**Spread factor of a solder drop as a function of contact angle**

A solder drop rests on a flat, horizontal copper surface and is surrounded by liquid flux. The contact angle θ is measured through the solder, with 0 < θ < π. The height H runs from the copper to the top of the drop. The diameter D is that of a sphere with the same volume V as the liquid drop. The spread factor is defined as

S = (D − H)/D.

Four premises hold throughout. Gravity is omitted. The drop is symmetric about a vertical axis. The interfacial tensions are uniform. The copper stays flat and the solder volume stays fixed.

Without gravity the pressure is uniform on each side of the free surface, so the Young–Laplace law gives this surface a constant mean curvature. A surface of revolution with constant nonzero mean curvature that meets its axis smoothly is part of a sphere. The drop is therefore a spherical cap, whose radius of curvature is called R. The abbreviation c = cos θ is used below.

**Problem 1. Height, volume and area of the cap**

Express the height, the volume, the free area and the wetted area of the drop through R and θ.

**Solution.** The centre of the sphere lies at the height −R cos θ above the copper. This height is negative for θ < π/2, where the centre lies below the surface, and positive for θ > π/2. The top lies R above the centre, so

H = R(1 − c).

Let z be the depth below the top. A horizontal slice at depth z has a radius whose square is R² − (R − z)² = 2Rz − z². Hence

V = ∫₀ᴴ π(2Rz − z²) dz = πH²(3R − H)/3.

Inserting H gives

V = (π/3) R³ (1 − c)² (2 + c).

The free area follows from rings at polar angle φ from the axis:

A = ∫₀^θ 2πR² sin φ dφ = 2πR²(1 − c).

The wetted disc has radius a = R sin θ and area πR²(1 − c²).

**Problem 2. The contact angle does not depend on the volume**

Let σ be the solder–flux tension, σ₁ the copper–flux tension and σ₂ the copper–solder tension. Put k = (σ₁ − σ₂)/σ and assume −1 < k < 1. Find the angle that minimises the interfacial energy among caps of fixed volume.

**Solution.** Wetting a unit area of copper replaces σ₁ by σ₂. Relative to the fully flux-covered copper, the energy is

E = σA − (σ₁ − σ₂)πa² = πσR² f, with f = 2(1 − c) − k(1 − c²).

The volume fixes R through R³g = (3/π)V, with g = (1 − c)²(2 + c). Eliminating R gives

E = πσ [(3/π)V]^(2/3) f g^(−2/3).

The volume appears only in a positive prefactor, so the minimum is found from f g^(−2/3). The derivatives with respect to c are

f′ = −2 + 2kc,
g′ = −3(1 − c²).

Therefore

d(f g^(−2/3))/dc = g^(−5/3) [f′g − (2/3) f g′].

The bracket equals

2(1 − c)² {(kc − 1)(2 + c) + (1 + c)[2 − k(1 + c)]} = 2(1 − c)² (c − k).

Since g is positive, the energy falls with c for c < k and rises for c > k. The minimum lies at

cos θ = k = (σ₁ − σ₂)/σ,

which is Young's law. The tensions fix θ, and V drops out. Drops of different volume that satisfy the premises thus share one contact angle.

**Problem 3. The spread factor**

Eliminate R from H and D, and find S as a function of θ.

**Solution.** The sphere of equal volume satisfies πD³/6 = V. With the volume from Problem 1,

D³ = 2R³(1 − c)²(2 + c).

The cube of the height is H³ = R³(1 − c)³. Division removes R³ and two factors 1 − c:

(H/D)³ = (1 − c)/[2(2 + c)].

Both lengths are positive, so the real positive cube root applies:

**S(θ) = 1 − {(1 − cos θ)/[2(2 + cos θ)]}^(1/3).**

No length remains on the right-hand side. By Problem 2 the angle is also independent of V, so S is independent of drop volume under the stated premises.

Three values check the formula:

• For θ → 0 the fraction tends to 0 and S → 1. The drop becomes flat compared with its equivalent sphere.
• For θ = π/2 the fraction is 1/4 and S = 1 − 4^(−1/3) = 0.370.
• For θ → π the fraction tends to 1 and S → 0. The drop becomes the equivalent sphere itself.

**Problem 4. From spread factor back to angle**

Show that S determines θ uniquely, invert the formula, and find how sharply S responds to the angle.

**Solution.** Write q = (1 − S)³ = (1 − c)/[2(2 + c)]. The logarithmic derivative is

d(ln q)/dc = −1/(1 − c) − 1/(2 + c) = −3/[(1 − c)(2 + c)].

With dc/dθ = −sin θ and 1 − S = q^(1/3), this gives

dS/dθ = −(1 − S) sin θ/[(1 − c)(2 + c)],

where θ is in radians. Every factor after the minus sign is positive for 0 < θ < π. S therefore decreases strictly from 1 to 0, and each value between these limits belongs to one angle.

To find that angle, multiply out 2q(2 + c) = 1 − c and collect the terms in c:

cos θ = (1 − 4q)/(1 + 2q), q = (1 − S)³ = (H/D)³.

The slope behaves differently at the two ends. For small θ, 1 − c approaches θ²/2 and 2 + c approaches 3, so q approaches θ²/12. To leading order,

1 − S ≈ (θ²/12)^(1/3),
dS/dθ ≈ −(2/3) 12^(−1/3) θ^(−1/3).

The magnitude of the slope grows without bound as θ → 0. As θ → π, sin θ tends to 0 while the other factors stay finite, so the slope vanishes. 

The full curve of S falls most steeply at small angles and levels off towards θ = π. It is plotted against the contact angle in degrees, together with the leading-order form 1 − (θ²/12)^(1/3). The two nearly coincide at small θ, but at θ = π/2 the leading-order form already gives 0.410 instead of 0.370.

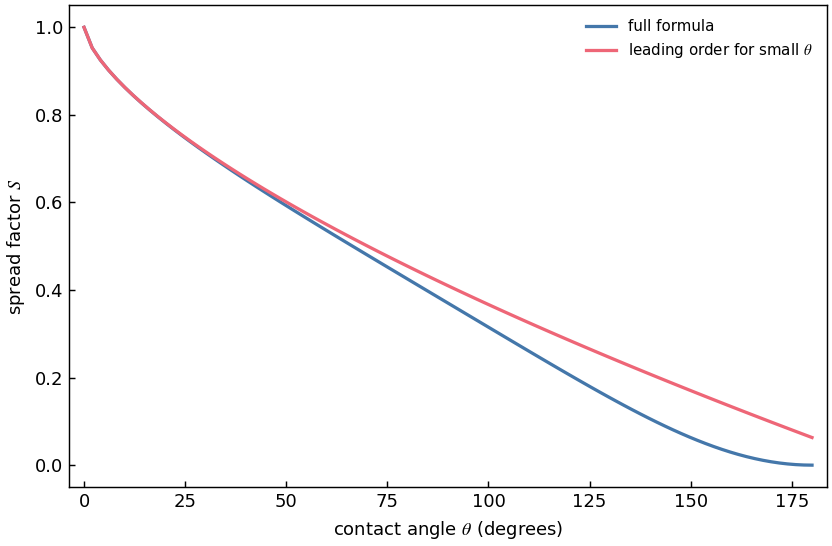

**Problem 5. SAC305 on fluxed copper**

A drop of molten SAC305 solder on fluxed copper has a contact angle of 35°. Its liquid volume equals that of a sphere of diameter D = 0.5 mm.

(a) Find the spread factor, the height and the diameter of the wetted disc.
(b) Compare the omitted hydrostatic pressure variation with the capillary pressure. Use an assumed solder–flux density difference Δρ = 6000 kg/m³, an assumed tension σ = 0.4 N/m and g = 9.81 m/s².
(c) A second drop of the same liquid volume has a height reading of 0.17 mm. Find its contact angle and compare it with that of the first drop.

**Solution.** (a) The cosine is c = 0.8192. The ratio in the cube root is

q = (1 − c)/[2(2 + c)] = 0.0321,

and its cube root is H/D = 0.318. Therefore

**S = 0.682.**

The height is H = (1 − S)D = 0.159 mm. The radius of curvature is R = H/(1 − c) = 0.878 mm, and the wetted disc has the diameter 2a = 2R sin θ = 1.01 mm.

The volume can be checked without R. Since a² = 2RH − H², the cap volume is also V = πH(3a² + H²)/6. The values found for H and a return the volume πD³/6.

The slope from Problem 4, converted from radians to degrees, is −0.00624 per degree. This is the local rate at which S changes with the contact angle.

(b) Over the height of the cap, the difference between the hydrostatic pressures in solder and flux changes by Δρ g H. The capillary pressure is 2σ/R. Their ratio is

Π = Δρ g H R/(2σ) = Δρ g H²/[2σ(1 − c)].

For the model parameters, Δρ g H = 9.35 Pa and 2σ/R = 911 Pa, so Π = 0.0103. The omitted pressure variation is 1.03 percent of the capillary pressure.

At fixed θ, H is proportional to D, and Π is proportional to D². Doubling D leaves the S of the gravity-free formula unchanged but makes Π four times as large. The formula contains no drop size, while the pressure ratio that tests its gravity-free premise does.

(c) The height reading gives S = 1 − H/D = 0.660 and q = (H/D)³ = 0.0393. The inverse formula yields

cos θ = (1 − 4q)/(1 + 2q) = 0.781,

and hence θ = 38.6°. The second drop is taller than the first at equal volume. Its spread factor is smaller and its contact angle is larger, in agreement with the negative slope of S(θ).